Boron diffusion in oxide under steam: the effective diffusivity with a mobile complex

1. The result

A dopant atom in an oxide is taken to have two forms. In the bound form it sits in the oxide network and has the diffusivity D_b. In the complex form it is joined to one partner and has the diffusivity D_c. The forms interconvert through the reversible reaction

    bound dopant + partner ⇌ complex.

Let f be the concentration of free partners. At equilibrium the ratio of complexes to bound atoms is Kf, where the association constant K has the dimension of a volume. Over long times and distances the total dopant then obeys the diffusion equation with

    D_eff = (D_b + Kf D_c)/(1 + Kf).    (1)

On this page the dopant is boron and the partner is the hydroxyl group that steam introduces into the oxide. For dilute hydroxyl formed by dissociative dissolution of water at the partial pressure p,

    f = S√p,    (2)

with a coefficient S that depends on temperature and is independent of p.

We use the abbreviations

    Δ = D_c − D_b,    θ = Kf/(1 + Kf),

so that θ is the equilibrium fraction of boron in complexes and (1) reads D_eff = D_b + θΔ. Inserting (2) gives the enhancement

    D_eff − D_b = Δ √(p/p*)/[1 + √(p/p*)],    p* = 1/(KS)².    (3)

At p = p* half of the boron is in complexes. For p ≪ p*, which is Kf ≪ 1, the denominator tends to 1 and the initial enhancement is

    D_eff − D_b ≈ ΔKS√p.    (4)

The square-root law thus describes the excess of D_eff over D_b. The right side of (4) is larger than that of (3) by the factor 1 + Kf. Logarithmic differentiation of (3) gives the local pressure exponent

    ν = d ln(D_eff − D_b)/d ln p = 1/[2(1 + Kf)],    (5)

which starts at 1/2 and falls as the boron is converted into complexes.

Equations (3) to (5) follow from (1) and (2), so these two are what has to be derived. Route 1 obtains them from rate equations for concentrations. Route 2 obtains them from the path of a single atom and equilibrium statistics.

2. Premises common to both routes

P1. The oxide is homogeneous, at rest and at a fixed temperature T. We follow one coordinate x, along which the oxide is unbounded. No electric field or stress gradient drives a drift.

P2. Boron is dilute. Its atoms move and react independently of one another, and D_b, D_c and K are constants. We take D_c > D_b > 0, so that Δ is positive.

P3. The concentration f is uniform in space and constant in time. It counts the partners that are not held in complexes, and the ambient replaces those that boron takes up.

P4. A complex contains one partner. Forming or breaking a complex does not displace the boron atom.

P5. The steam is an ideal gas, and the oxide is in equilibrium with it through the reaction

    H₂O + ≡Si–O–Si≡ ⇌ 2 ≡Si–OH.

This reaction is the source of all the hydroxyl. The two groups that it creates become independent of each other, and they are so dilute that the supply of bridging oxygen is constant.

Premises P1 to P4 enter (1). Premise P5 enters (2).

3. Route 1: rate equations and their slow mode

Step 1. The coupled equations

Let b(x,t) and c(x,t) be the concentrations of bound boron and of complexes, and let n = b + c be the total. We assume mass-action kinetics: complexes form at the rate k₊fb and break up at the rate k₋c per unit volume. Define

    α = k₊f,    β = k₋,    Γ = α + β.

By P3 these three rates are constants. With Fick's law for each form, the two balances are

    ∂b/∂t = D_b ∂²b/∂x² − αb + βc,
    ∂c/∂t = D_c ∂²c/∂x² + αb − βc.    (6)

In a uniform stationary state αb = βc. Hence c/b = α/β = Kf with K = k₊/k₋, and θ = α/Γ. The reaction terms cancel in the sum of the two equations:

    ∂n/∂t = ∂²(D_b b + D_c c)/∂x².    (7)

This is not yet a closed equation for n, because its right side depends on how the boron is divided between the forms. We therefore solve the pair (6).

Step 2. Fourier modes

The equations are linear with constant coefficients, so each wave number q evolves separately. Put b = b₀ exp(iqx − λt) and c = c₀ exp(iqx − λt). Then

    (D_b q² + α − λ) b₀ − β c₀ = 0,
    −α b₀ + (D_c q² + β − λ) c₀ = 0.

A nonzero solution requires the determinant to vanish. The two products αβ cancel, leaving

    λ² − [Γ + (D_b + D_c)q²] λ + (βD_b + αD_c)q² + D_b D_c q⁴ = 0.    (8)

The two roots are

    λ± = ½[Γ + (D_b + D_c)q²] ± ½√[(Δq² + β − α)² + 4αβ].    (9)

At q = 0 they are λ₋ = 0 and λ₊ = Γ. The zero root expresses the conservation of boron. The root Γ belongs to b₀ = −c₀, a change in the division between the forms at fixed total, so 1/Γ is the relaxation time of the reaction.

Step 3. The slow root at long wavelength

Write λ₋ = A₁q² + A₂q⁴ + … and insert this into (8). The terms of order q² give

    −ΓA₁ + βD_b + αD_c = 0.

Solving for A₁ and dividing numerator and denominator by β, we find

    A₁ = (βD_b + αD_c)/(α + β) = (D_b + Kf D_c)/(1 + Kf),

which is the D_eff of (1). The terms of order q⁴ give

    A₁² − ΓA₂ − (D_b + D_c)A₁ + D_b D_c = 0,

or A₂ = (A₁ − D_b)(A₁ − D_c)/Γ. Since A₁ − D_b = θΔ and A₁ − D_c = −(1 − θ)Δ,

    λ₋ = D_eff q² − θ(1 − θ)Δ²q⁴/Γ + …    (10)

The square root in (9) has its branch points at Δq² = α − β ± 2i√(αβ), and both have the modulus Γ. The series (10) therefore converges for |q|ℓ < 1, where

    ℓ = √(Δ/Γ).

Because θΔ < D_eff, the magnitude of the second term in (10) is less than (qℓ)² times the first.

Step 4. The weight of the fast mode

Let N(q,t) be the Fourier transform of n. It is a sum over the two modes,

    N(q,t)/N(q,0) = (1 − w) exp(−λ₋t) + w exp(−λ₊t).    (11)

Suppose that at t = 0 a fraction θ₀ of the boron is in complexes at every point. By (7) the initial time derivative of the left side of (11) is −(D_b + θ₀Δ)q². That of the right side is −(1 − w)λ₋ − wλ₊. Equating them gives

    w = [(D_b + θ₀Δ)q² − λ₋]/(λ₊ − λ₋).

As q → 0 the numerator vanishes and the denominator tends to Γ, so w → 0 for any θ₀. For an equilibrium start, θ₀ = θ, the terms of order q² cancel as well, and (10) gives

    w = θ(1 − θ)Δ²q⁴/Γ² + …    (12)

Now take long distances and long times together: q → 0 and t → ∞ with q²t fixed. Both w and q⁴t tend to zero, and (11) becomes exp(−D_eff q²t). This is the Fourier solution of

    ∂n/∂t = D_eff ∂²n/∂x²,

which establishes (1).

Step 5. The hydroxyl concentration from a rate balance

Let m be the concentration of dissolved water molecules. We assume Henry's law, m = Hp, with a constant H. Let ρ_O be the concentration of bridging oxygen atoms. Under mass action, water dissociates at the rate k_d ρ_O m per unit volume. The reverse reaction needs two independent hydroxyl groups to meet, so its rate is k_r f². At equilibrium each reaction balances its own reverse, and therefore

    k_r f² = k_d ρ_O Hp.

The positive root is

    f = S√p,    S = √(k_d ρ_O H/k_r),

which is (2). The exponent 1/2 arises because one water molecule yields two hydroxyl groups, while by P4 a complex takes up one.

4. Route 2: the path of one atom and equilibrium statistics

Step 1. The history of an atom

Follow one boron atom. Its history is a sequence of cycles. Cycle i consists of a stay of length s_i in the bound form, followed by a stay of length u_i in the complex form. We assume that the pairs (s_i, u_i) are independent from cycle to cycle and identically distributed, with finite positive means τ_b and τ_c. The shape of their distribution is left open.

During a stay the atom performs Brownian motion with the diffusivity of its current form. In a stay of length s with diffusivity D, its displacement is a Gaussian variable of mean zero and variance 2Ds. Once the lengths of the stays are given, the displacements in different stays are independent. Angle brackets denote an average over histories and displacements.

Step 2. The displacement for a given history

Let U(t) be the total time that the atom spends in the complex form between 0 and t. It spends the remaining time t − U in the bound form. By P4 its net displacement X(t) is the sum of the displacements during the stays. A sum of independent Gaussian variables is Gaussian, and their variances add. For a given history, X is therefore Gaussian with mean zero and variance

    V = 2D_b(t − U) + 2D_c U = 2(D_b t + ΔU).    (13)

Here and below ΔU is the product of Δ and U. The history affects the displacement through the single number U, and the next task is to find how U grows.

Step 3. The fraction of time spent in the complex

Start the clock at the beginning of a cycle. Let L_j be the total length of the first j cycles, and let C_j be the sum of their complex stays u_i. If j cycles are complete at time t, then

    L_j ≤ t < L_(j+1),    C_j ≤ U ≤ C_(j+1),

and so

    C_j/L_(j+1) ≤ U/t ≤ C_(j+1)/L_j.

Each cycle has a finite length, so j grows without bound as t does. By the strong law of large numbers, C_j/j → τ_c and L_j/j → τ_b + τ_c with probability one. Both bounds then have the same limit, and

    U/t → φ,    φ = τ_c/(τ_b + τ_c).    (14)

If the clock starts inside a cycle, the rest of that cycle adds a finite amount to U and to t, which leaves the limit unchanged. Since U/t lies between 0 and 1, the dominated convergence theorem also gives ⟨U⟩/t → φ.

Step 4. The distribution at long times

A Gaussian variable of mean zero and variance V has the characteristic function exp(−k²V/2). Apply this to the scaled displacement X/√t, and then average over histories with (13):

    ⟨exp(ikX/√t)⟩ = ⟨exp[−k²(D_b + ΔU/t)]⟩.

The quantity averaged on the right lies between 0 and 1. By (14) and dominated convergence, the average tends to exp[−k²(D_b + φΔ)]. By Lévy's continuity theorem, X/√t then tends in distribution to a Gaussian variable of variance 2D, with

    D = D_b + φΔ = (τ_b D_b + τ_c D_c)/(τ_b + τ_c).    (15)

The atoms are independent, so the boron profile is the initial profile convolved with the distribution of X. A Gaussian of variance 2Dt is the Green's function of the diffusion equation with diffusivity D. Hence (15) is the effective diffusivity, and it remains to express φ through f.

Step 5. From a time fraction to a probability

Take an ensemble of atoms whose forms are in equilibrium with the hydroxyl. The probability P_c that an atom is in a complex is then independent of time. The mean of U is the time integral of this probability, so ⟨U⟩ = P_c t. Comparison with ⟨U⟩/t → φ gives

    φ = P_c.

Averaging (13) over this ensemble gives in addition

    ⟨X²⟩ = 2(D_b + P_c Δ)t    (16)

at every time t, short or long.

Step 6. The probability from statistical weights

Let the hydroxyl groups be distributed over equivalent sites of concentration ρ, at most one to a site. Let g be the free energy of one group apart from the entropy of its placement, and let k_B be Boltzmann's constant. Counting the placements with Stirling's formula gives the free energy per unit volume

    F = fg + k_BT [f ln(f/ρ) + (ρ − f) ln(1 − f/ρ)].

The chemical potential of hydroxyl is μ = ∂F/∂f = g + k_BT ln[f/(ρ − f)]. In the dilute limit f ≪ ρ this becomes

    μ = g + k_BT ln(f/ρ).    (17)

A boron atom is a small system that can take one group from this reservoir. Assign the statistical weight 1 to the bound form. Let the complex lie higher in free energy by g − G, where G is the binding free energy, counted positive when binding is favourable. Its grand-canonical weight is

    exp[(μ − g + G)/(k_BT)] = (f/ρ) exp[G/(k_BT)].

The ratio of complexes to bound atoms is thus proportional to f. It equals Kf with

    K = exp[G/(k_BT)]/ρ.

Normalising the two weights gives P_c = Kf/(1 + Kf) = θ. With φ = P_c, equation (15) becomes

    D = D_b + θΔ = (D_b + Kf D_c)/(1 + Kf),

which is (1).

Step 7. The hydroxyl concentration from chemical potentials

The chemical potential of water in the ideal gas is μ_w = μ° + k_BT ln(p/p°), where μ° is its value at a reference pressure p°. The chemical potential μ_O of a bridging unit ≡Si–O–Si≡ is constant by P5. Equilibrium of the dissolution reaction requires 2μ = μ_w + μ_O. With (17) this reads

    2k_BT ln(f/ρ) = k_BT ln(p/p°) − G_w,

where G_w = 2g − μ° − μ_O is the standard free energy of the reaction. Solving for f gives

    f = S√p,    S = (ρ/√p°) exp[−G_w/(2k_BT)],

which is (2).

5. What each route assumes

Route 1

Beyond P1 to P5, route 1 assumes Fick's law for each form and mass-action kinetics with constant rate coefficients. For the water it assumes Henry's law and a reverse reaction of second order in hydroxyl. It needs no model of sites or free energies, and it allows any initial fraction θ₀.

A constant rate means that the chance of leaving a form is independent of the time already spent in it. The stays are then exponentially distributed, with τ_b = 1/α and τ_c = 1/β. Inserting these means into (14) gives φ = α/Γ = θ, so the kinetics of route 1 is a special case of the histories of route 2.

Premise P3 makes the coefficients of (6) constant, which is what separates the Fourier modes. The limit taken is that of long waves, |q|ℓ ≪ 1, at fixed q²t. In return for its rate law, route 1 supplies the relaxation time 1/Γ, the length ℓ and the solution (11) at every wave number.

Route 2

Beyond P1 to P5, route 2 assumes Brownian motion within each stay and independent, identically distributed cycles with finite mean stays. To connect those means with f, it assumes an equilibrium ensemble and dilute hydroxyl on equivalent sites. It uses no rate law. Equation (1) therefore holds for non-exponential stays too, and the kinetics enters it through the ratio τ_c/τ_b = Kf.

Premise P3 makes the lengths of the stays independent of where the atom has moved, which is what allows the history to be fixed first in (13). The limit taken is t → ∞. That limit is needed for the Gaussian shape, whereas the variance (16) holds at all times for an equilibrium start. The law of large numbers, as used here, gives no time scale for the approach to the Gaussian.

The identity of the partner

Neither derivation of (1) uses a chemical property of hydroxyl. Equation (1) therefore holds for fluorine as the partner, with its own K and D_c, whenever the same premises are met. Equations (2) to (5) rest on the dissolution reaction in P5 and belong to the steam ambient.

6. Comparing the routes at finite time

Give route 2 the exponential stays of route 1, and start both from equilibrium. The two can then be compared through the fourth cumulant of the displacement, κ₄ = ⟨X⁴⟩ − 3⟨X²⟩², which is zero for a Gaussian.

In route 2, a given history has the fourth moment 3V². With (13), κ₄ = 3 Var(V) = 12Δ² Var(U). Let P(t′) be the probability that an atom in a complex at one instant is in a complex a time t′ later. It obeys dP/dt′ = α(1 − P) − βP with P(0) = 1, so

    P(t′) = θ + (1 − θ) exp(−Γt′).

The covariance of the occupation of the complex at two instants separated by t′ is θP − θ² = θ(1 − θ) exp(−Γt′). Integrating it over both instants from 0 to t gives

    Var(U) = 2θ(1 − θ) [t/Γ − (1 − exp(−Γt))/Γ²],

and hence

    κ₄ = 24θ(1 − θ)Δ² [t/Γ − (1 − exp(−Γt))/Γ²].    (18)

In route 1, the ratio (11) is the characteristic function of the displacement, so the coefficient of q⁴ in its logarithm is κ₄/24. That logarithm is

    −λ₋t + ln[1 − w + w exp(−(λ₊ − λ₋)t)].

By (10), the first term contributes θ(1 − θ)Δ²t/Γ to the coefficient. By (12), the second contributes −θ(1 − θ)Δ²[1 − exp(−Γt)]/Γ². Their sum reproduces (18).

The excess kurtosis η = κ₄/(2D_eff t)² measures the departure from a Gaussian shape:

    η = 6θ(1 − θ)(Δ/D_eff)² [1/(Γt) − (1 − exp(−Γt))/(Γt)²].    (19)

The square bracket is less than 1/(Γt). Using also θΔ < D_eff and θΓ = α, we obtain

    η < 6/(αt).    (20)

An anneal that lasts many mean bound stays, αt ≫ 1, is thus sufficient for a small excess kurtosis. Since α = k₊S√p, the time that this bound asks for grows as the steam pressure falls.

7. Numbers for a model oxide

Consider a model oxide at one fixed temperature with these assumed parameters:

    D_b = 10⁻¹⁸ cm²/s
    D_c = 10⁻¹⁵ cm²/s
    K = 10⁻²¹ cm³
    k₋ = 0.1 s⁻¹
    f = 5 × 10¹⁹ cm⁻³ at p = 100 kPa

All the values that follow belong to this model. Equation (3) gives p* = 40000 kPa. The table lists Kf from (2), D_eff from (1) and ν from (5). For an initially thin boron sheet, started with its two forms in equilibrium and annealed for t = 10000 s, it also lists the root-mean-square width σ = √(2D_eff t) from (16) and η from (19).

    p (kPa) | Kf | D_eff/D_b | ν | σ (nm) | η
    0.01 | 5.00 × 10⁻⁴ | 1.50 | 0.4998 | 1.73 | 1.33
    0.1 | 0.00158 | 2.58 | 0.4992 | 2.27 | 1.42
    1 | 0.00500 | 5.97 | 0.4975 | 3.46 | 0.827
    10 | 0.0158 | 16.5 | 0.4922 | 5.75 | 0.329
    100 | 0.0500 | 48.6 | 0.4762 | 9.86 | 0.110

From the first row to the third, the pressure rises by a factor of 100, for which (4) predicts that the enhancement D_eff − D_b grows by a factor of 10. The full expression (3) gives 9.96. Over the same pressure ratio from the third row to the fifth it gives 9.57. In the last row the complexes hold 4.76 percent of the boron and supply 98.0 percent of D_eff, their share being θD_c/D_eff.

Up to what pressure does the square-root law describe the enhancement? The figure shows (D_eff − D_b)/D_b from (3) and from (4) for the model oxide, with D_b, D_c, K and S fixed and the premises taken to hold at every pressure, also far beyond those of the table. The law (4) exceeds the full result by only 5.0 percent at 100 kPa, but by a factor of 2 at p* = 40000 kPa, where half of the boron is in complexes and the full result is bending toward its limit Δ/D_b.

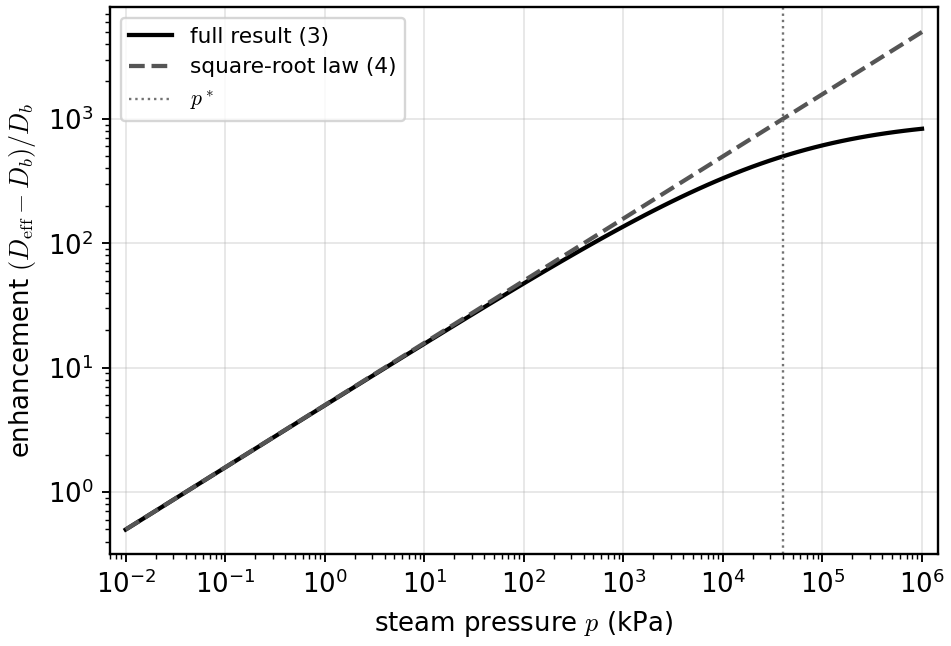

In that row ℓ = 0.975 nm. At the wave number q = 1/σ, the slow root (9) is 0.991 times D_eff q², and the excess kurtosis of 0.110 lies below the bound 0.120 from (20). In the first row Γt = 1000 but αt = 0.500, and η exceeds 1. There the anneal is long compared with the relaxation time of the reaction, yet shorter than one mean bound stay: D_eff gives the variance of the profile, while its shape is not yet Gaussian.